# Separation stress of a wafer with stacked internal modified layers

A wafer is to be divided along a street, the strip between two rows of dies. Beneath the street lies a stack of modified layers, one above another in a single plane through the thickness. We derive the uniform tension across the street at which these layers join and the wafer separates.

## 1. Geometry and premises

Let $x$ run through the thickness, $y$ across the street and $z$ along it. The layers lie in the plane $y=0$. Each has height $2c$, and their centres are a pitch $p$ apart, with $0<2c<p$. The intact strip between two neighbours is called a ligament and has width $w=p-2c$. Tensile stress is positive.

1. **Material.** The solid is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. Strains are small, the fields are static, and there is no body force or residual stress.
2. **Layers.** Each layer is a sharp crack with traction-free faces. The cracks are long along the street, and the state is plane strain, $\varepsilon_{zz}=0$.
3. **Stack.** The cracks occupy $|x-np|<c$ for every integer $n$, in an unbounded solid. The two faces of the wafer are not part of the model.
4. **Load.** Far from the crack plane, $\sigma_{yy}\to\sigma>0$, while $\sigma_{xx}$ and $\sigma_{xy}$ tend to zero. The stress $\sigma$ is held fixed while cracks grow.
5. **Tips.** The strain energy per unit street length in a bounded region around a tip is finite.
6. **Fracture.** The cracks advance when the potential energy released per unit of new crack area, $G$, reaches a constant $G_c$ of the material (Griffith's criterion). All tips advance together, so the stack stays periodic.

These premises are the range of validity of everything that follows. We abbreviate

$$k=\frac{\pi}{p},\qquad E'=\frac{E}{1-\nu^2},\qquad \nu'=\frac{\nu}{1-\nu}.$$

With $\varepsilon_{zz}=0$ we have $\sigma_{zz}=\nu(\sigma_{xx}+\sigma_{yy})$, and Hooke's law becomes

$$E'\varepsilon_{xx}=\sigma_{xx}-\nu'\sigma_{yy},\qquad E'\varepsilon_{yy}=\sigma_{yy}-\nu'\sigma_{xx},\qquad E'\varepsilon_{xy}=(1+\nu')\sigma_{xy}. \tag{1}$$

Here $\varepsilon_{xy}=\tfrac12(\partial_y u_x+\partial_x u_y)$, and $u_x$, $u_y$ are the displacements.

## 2. Conditions on the crack plane

> **Predict.** Geometry and load are unchanged by the reflection $y\to-y$. Which quantities must vanish on a crack face, and which on a ligament?

A crack face carries no traction, so $\sigma_{yy}$ and $\sigma_{xy}$ vanish there. On a ligament the material is continuous. The reflection reverses the signs of $u_y$ and $\sigma_{xy}$, and a continuous odd function of $y$ is zero at $y=0$. It is therefore enough to solve the problem in the half-plane $y>0$, with

$$\sigma_{xy}=0\ \text{on all of } y=0,\qquad \sigma_{yy}=0\ \text{on the cracks},\qquad u_y=0\ \text{on the ligaments}. \tag{2}$$

By Kirchhoff's uniqueness theorem, applied to one period, a field that meets these conditions, the remote load and premise 5 is the solution, up to a rigid motion. We may thus choose a convenient form for the field and then show that it meets every condition.

## 3. Reduction to one analytic function

The equilibrium equations are satisfied identically if the stresses come from an Airy function $\Phi$:

$$\sigma_{xx}=\partial_y^2\Phi,\qquad \sigma_{yy}=\partial_x^2\Phi,\qquad \sigma_{xy}=-\partial_x\partial_y\Phi.$$

With (1), compatibility of the strains then requires $\sigma_{xx}+\sigma_{yy}$ to be harmonic.

Put $\zeta=x+iy$ and let $Z(\zeta)$ be analytic for $y>0$. Let $Z_1$ and $Z_2$ be its successive antiderivatives, so that $Z_1'=Z$ and $Z_2'=Z_1$, where a prime on a function means $d/d\zeta$. We take the Westergaard form

$$\Phi=\operatorname{Re}Z_2+y\operatorname{Im}Z_1-\tfrac12\sigma y^2.$$

For any analytic $f$, differentiation with respect to $x$ replaces $f$ by $f'$, and the Cauchy–Riemann equations give $\partial_y\operatorname{Re}f=-\operatorname{Im}f'$ and $\partial_y\operatorname{Im}f=\operatorname{Re}f'$.

> **Predict.** Work out $\partial_y\Phi$. Which of the three conditions (2) is built into this choice of $\Phi$?

The two terms in $\operatorname{Im}Z_1$ cancel, leaving $\partial_y\Phi=y\operatorname{Re}Z-\sigma y$. The second derivatives of $\Phi$ give

$$\sigma_{xx}=\operatorname{Re}Z-y\operatorname{Im}Z'-\sigma,\qquad \sigma_{yy}=\operatorname{Re}Z+y\operatorname{Im}Z',\qquad \sigma_{xy}=-y\operatorname{Re}Z'. \tag{3}$$

The shear stress carries a factor $y$, so it vanishes on the crack plane away from the tips. The sum $\sigma_{xx}+\sigma_{yy}=2\operatorname{Re}Z-\sigma$ is harmonic, so compatibility holds too.

The displacements that belong to (3) are

$$E'u_x=(1-\nu')\operatorname{Re}Z_1-(1+\nu')\,y\operatorname{Im}Z-\sigma x,$$

$$E'u_y=2\operatorname{Im}Z_1-(1+\nu')\,y\operatorname{Re}Z+\nu'\sigma y.$$

To confirm them, differentiate:

$$E'\partial_xu_x=(1-\nu')\operatorname{Re}Z-(1+\nu')\,y\operatorname{Im}Z'-\sigma,$$

$$E'\partial_yu_y=(1-\nu')\operatorname{Re}Z+(1+\nu')\,y\operatorname{Im}Z'+\nu'\sigma,$$

$$E'(\partial_yu_x+\partial_xu_y)=-2(1+\nu')\,y\operatorname{Re}Z'.$$

These are the three relations (1) with the stresses (3) inserted. On the crack plane the results reduce to

$$\sigma_{yy}=\operatorname{Re}Z,\qquad \partial_xu_y=\frac{2}{E'}\operatorname{Im}Z\qquad(y=0). \tag{4}$$

We therefore need a function $Z$ of period $p$ that is imaginary on the cracks, real on the ligaments, and tends to $\sigma$ as $y\to\infty$.

## 4. Finding the function

> **Predict.** Along the axis, $Z$ alternates between imaginary and real values. Which simple function of $Z$ is real on both kinds of segment?

The square $Z^2$ is real on both. By the Schwarz reflection principle it continues into the lower half-plane as a single-valued function, analytic everywhere except at the tips $\zeta=\pm c+np$. It has period $p$ and tends to $\sigma^2$ as $y\to\pm\infty$.

Premise 5 limits the poles at the tips. A pole of order $m$ in $Z^2$ gives stresses proportional to $r^{-m/2}$ at a distance $r$ from the tip. The energy density then varies as $r^{-m}$, and the energy integral $\int r^{-m}\,r\,dr$ converges at $r=0$ for $m<2$. We therefore look for simple poles.

The problem is also symmetric under $x\to-x$. On the axis, $\sigma_{yy}$ and $u_y$ are even in $x$, so by (4) $\operatorname{Re}Z$ is even and $\operatorname{Im}Z$ is odd. Hence $Z^2$ is even, and its residues at $c$ and $-c$ are opposite.

Now consider

$$D(\zeta)=\sin^2k\zeta-\sin^2kc=\sin k(\zeta-c)\,\sin k(\zeta+c).$$

This function is even, has period $p$, and has a simple zero at each tip and no other zeros. Its reciprocal tends to zero as $y\to\pm\infty$. For a suitable constant $B$, the difference $Z^2-B/D$ therefore has no poles and is bounded in the whole plane. By Liouville's theorem it is constant, and its value at infinity fixes the constant:

$$Z^2=\sigma^2+\frac{B}{\sin^2k\zeta-\sin^2kc}.$$

> **Predict.** One constant remains. What value must $Z$ take at the centre of a crack?

At $\zeta=0$ the real part vanishes because the face is free of traction. The imaginary part vanishes because it is odd in $x$. Thus $Z(0)=0$, which gives $B=\sigma^2\sin^2kc$, and

$$Z(\zeta)=\sigma\left(1-\frac{\sin^2kc}{\sin^2k\zeta}\right)^{-1/2}, \tag{5}$$

with the principal branch of the square root.

This branch is analytic unless the bracket is real and non-positive, which would need $\sin k\zeta$ to be real with magnitude at most $\sin kc$. But

$$\sin k\zeta=\sin kx\cosh ky+i\cos kx\sinh ky.$$

For $y>0$ this is real where $\cos kx=0$, and there its magnitude is $\cosh ky>1$. So (5) is analytic throughout the upper half-plane.

At large $y$, $|\sin k\zeta|$ grows as $e^{ky}/2$, so $Z-\sigma$ and $Z'$ decay as $e^{-2ky}$. The stresses (3) then tend to the remote load of premise 4.

## 5. Ligament stress and crack opening

On the ligament $c<x<p-c$ the bracket in (5) is positive. Hence $Z$ is real, as required, and

$$\sigma_{yy}(x,0)=\frac{\sigma\sin kx}{\sqrt{\sin^2kx-\sin^2kc}}. \tag{6}$$

> **Predict.** Without integrating, what force per unit street length must one ligament carry?

Each period receives the force $\sigma p$ from the remote load, and the crack transmits none of it. To check (6) against this, put $v=\cos kx$ and use $\sin^2kx-\sin^2kc=\cos^2kc-v^2$:

$$\int_c^{p-c}\sigma_{yy}\,dx=\frac{\sigma}{k}\int_{-\cos kc}^{\cos kc}\frac{dv}{\sqrt{\cos^2kc-v^2}}=\frac{\pi\sigma}{k}=\sigma p.$$

The mean stress on a ligament is therefore $\sigma p/w$.

On a crack the bracket in (5) is negative. Approaching $0<x<c$ from above gives the bracket a small positive imaginary part, so its square root is $+i$ times a positive number. With the oddness of $\operatorname{Im}Z$, this gives on the upper face

$$Z=-\frac{i\sigma\sin kx}{\sqrt{\cos^2kx-\cos^2kc}},\qquad |x|<c.$$

This is imaginary, so the face is free of traction. It is also odd in $x$, so by (4) $u_y$ has the same value at both tips. All ligaments thus share one value of $u_y$, which the integration constant in $Z_1$ sets to zero. Every condition in (2) is now met.

The opening of the crack is $\delta=2u_y$, with $u_y$ taken on the upper face. Integrating (4) from the tip, again with the cosine as the variable, gives

$$\delta(x)=\frac{4\sigma}{E'}\int_x^c\frac{\sin kt\,dt}{\sqrt{\cos^2kt-\cos^2kc}}=\frac{4\sigma p}{\pi E'}\operatorname{arcosh}\frac{\cos kx}{\cos kc}. \tag{7}$$

The opening is positive for $|x|<c$, so the faces do not touch, in agreement with premise 2.

## 6. The stress intensity factor

We define the opening-mode stress intensity factor by the convention

$$K=\lim_{r\to0^+}\sqrt{2\pi r}\;\sigma_{yy}(c+r,0).$$

> **Predict.** Expand the denominator of (6) to first order in $r$. Which trigonometric function of $kc$ survives in $K^2$?

At $x=c+r$ the expression under the root is

$$\sin kr\,\sin(2kc+kr)=2kr\sin kc\cos kc+O(r^2),$$

and the numerator tends to $\sigma\sin kc$. Therefore

$$K^2=\frac{2\pi\sigma^2\sin^2kc}{2k\sin kc\cos kc}=\frac{\pi\sigma^2}{k}\tan kc.$$

The tangent survives, and with $k=\pi/p$,

$$K=\sigma\sqrt{p\tan\frac{\pi c}{p}}. \tag{8}$$

By periodicity and mirror symmetry, every tip has this same value.

## 7. The energy released

Premise 6 is stated in terms of energy, so we need $G$. Start with the uncracked solid under the stress $\sigma$. Cut the cracks, but hold their faces shut with tractions of size $\sigma$, so that the field is unchanged. Then lower these tractions slowly to zero.

The response is linear, so the opening grows in proportion as the closing traction falls. The work that the solid does against the tractions is half the product of the initial traction and the final opening. This work is the decrease $W$ in the potential energy of solid and load, per crack and per unit street length:

$$W=\tfrac12\sigma A,\qquad A=\int_{-c}^{c}\delta(x)\,dx.$$

> **Predict.** If $c$ increases by $dc$, how much new crack area appears per crack and per unit street length?

Each crack has two tips, so the new area is $2\,dc$, and

$$G=\frac12\frac{dW}{dc}=\frac{\sigma}{4}\frac{dA}{dc}.$$

The opening vanishes at $x=\pm c$, so the moving limits of the integral contribute nothing to $dA/dc$. Differentiating (7) at fixed $x$ gives

$$\frac{\partial\delta}{\partial c}=\frac{4\sigma}{E'}\,\frac{\tan kc\,\cos kx}{\sqrt{\sin^2kc-\sin^2kx}}.$$

With $s=\sin kx$,

$$\frac{dA}{dc}=\frac{4\sigma\tan kc}{E'k}\int_{-\sin kc}^{\sin kc}\frac{ds}{\sqrt{\sin^2kc-s^2}}=\frac{4\sigma p}{E'}\tan kc.$$

Integrating from $A=0$ at $c=0$ gives $A=(4\sigma p^2/\pi E')\ln\sec kc$. The energy release rate is

$$G=\frac{\sigma^2p}{E'}\tan\frac{\pi c}{p}=\frac{K^2}{E'}. \tag{9}$$

The last equality uses (8). It is Irwin's relation, obtained here by computing its two sides separately, one from the opening and one from the stress ahead of the tip.

## 8. The separation stress

Define the fracture toughness by $K_c=\sqrt{E'G_c}$. By (9), the condition $G=G_c$ is the same as $K=K_c$. Solving (8) for the stress gives

$$\boxed{\;\sigma_s=\frac{K_c}{\sqrt{p\tan(\pi c/p)}}\;} \tag{10}$$

> **Predict.** At $\sigma_s$ the tips begin to move. With the stress held fixed, can they come to rest before the ligaments are gone?

At fixed stress, (9) gives

$$\frac{dG}{dc}=\frac{\pi\sigma^2}{E'}\sec^2\frac{\pi c}{p}>0.$$

Once $G$ has reached $G_c$, it exceeds $G_c$ at every larger $c$ up to $p/2$. No longer crack satisfies the condition for rest, so growth continues until neighbouring cracks meet. The stress that starts the growth is thus also the stress that separates the solid.

## 9. Widely spaced and nearly linked layers

Let $p\to\infty$ at fixed $c$. Then $p\tan(\pi c/p)\to\pi c$, and (10) tends to the value for an isolated crack,

$$\sigma_0=\frac{K_c}{\sqrt{\pi c}}.$$

> **Predict.** Do neighbours in the same plane raise or lower the separation stress? On which quantities does the ratio $\sigma_s/\sigma_0$ depend?

With $\theta=\pi c/p$, which lies between $0$ and $\pi/2$,

$$\frac{\sigma_s}{\sigma_0}=\sqrt{\frac{\theta}{\tan\theta}}. \tag{11}$$

The toughness cancels, and the ratio is a function of the cracked fraction $2c/p$. Since $\tan\theta>\theta$ on this interval, $\sigma_s<\sigma_0$. Moreover,

$$\frac{d}{d\theta}\frac{\theta}{\tan\theta}=\frac{\sin\theta\cos\theta-\theta}{\sin^2\theta}<0,$$

because $\sin2\theta<2\theta$. The ratio therefore falls steadily as the cracked fraction rises.

> **Predict.** Suppose the solid separated when the mean ligament stress $\sigma p/w$ reached $\sigma_0$. The separation stress would then be $\sigma_0w/p$, which vanishes linearly in $w$. Does (10) vanish in the same way?

Put $c=(p-w)/2$, so that $\tan(\pi c/p)=\cot(\pi w/2p)$. Then

$$\sigma_s=K_c\sqrt{\frac{1}{p}\tan\frac{\pi w}{2p}}\;\sim\;\frac{K_c}{p}\sqrt{\frac{\pi w}{2}}\qquad(w\to0). \tag{12}$$

The separation stress tends to zero as the layers link up, but as the square root of the ligament width. In this limit, halving the stress takes a ligament one quarter as wide.

The ratio (11) connects the widely spaced and nearly linked limits, as the plot against the cracked fraction $2c/p$ shows: it stays close to 1 for widely spaced layers, then joins the square-root form (12), also divided by $\sigma_0$, and drops steeply to zero as the ligaments vanish. The mean-stress rule, $w/p$, is a straight line that lies below (11) at every fraction between 0 and 1. No curve depends on the material constants, and the vertical line marks the fraction 0.625 used in Section 10.

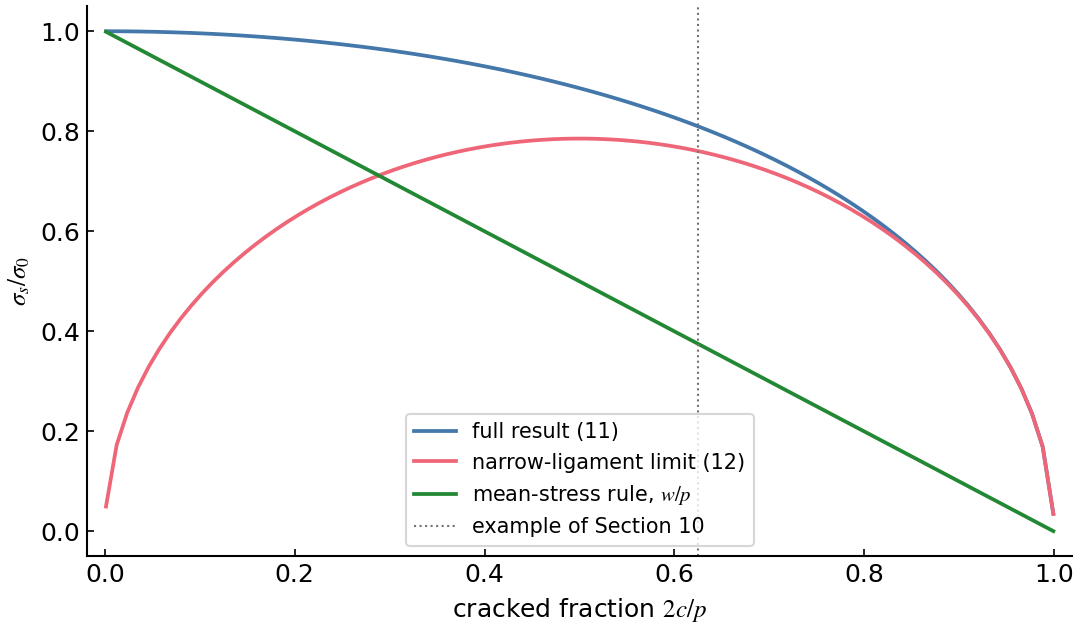

## 10. Numerical illustration

Take a glass wafer of thickness $h$ = 500 µm, with cracks of height $2c$ = 50 µm at a pitch $p$ = 80 µm. The ligaments are 30 µm wide, and 6 such cracks fit within the thickness. By premise 3 we represent this stack by the endless one with the same $c$ and $p$.

For the model glass we assume $E$ = 70 GPa, $\nu$ = 0.2 and $G_c$ = 8 J/m². These give $E'$ = 72.9 GPa and $K_c$ = 0.764 MPa·m$^{1/2}$. The results below belong to the periodic model with these assumed parameters.

> **Predict.** The cracks take up a fraction 0.625 of the plane. Is the separation stress above or below half the isolated-crack value?

| Quantity | Formula | Value |
|---|---|---|
| Angle | $\theta=\pi c/p$ | 0.982 rad |
| Tangent | $\tan\theta$ | 1.50 |
| Length under the root in (10) | $p\tan\theta$ | 120 µm |
| Same length for an isolated crack | $\pi c$ | 78.5 µm |
| Isolated-crack stress | $\sigma_0$ | 86.2 MPa |
| Separation stress, from (10) | $\sigma_s$ | 69.8 MPa |
| Ratio, from (11) | $\sigma_s/\sigma_0$ | 0.810 |

The separation stress is above half the isolated-crack value: the neighbours lower it by 19 percent, a figure independent of the assumed elastic constants and toughness. The mean-stress rule supposed in Section 9 would give 32.3 MPa, less than half of $\sigma_s$.

At the onset of growth the mean ligament stress $\sigma_sp/w$ is 186 MPa, and by (7) each crack is open by 116 nm at its centre. The model separates at $\sigma_s$ = **69.8 MPa**. Acting over the wafer thickness, this stress corresponds to a force $\sigma_sh$ of 34.9 N per millimetre of street.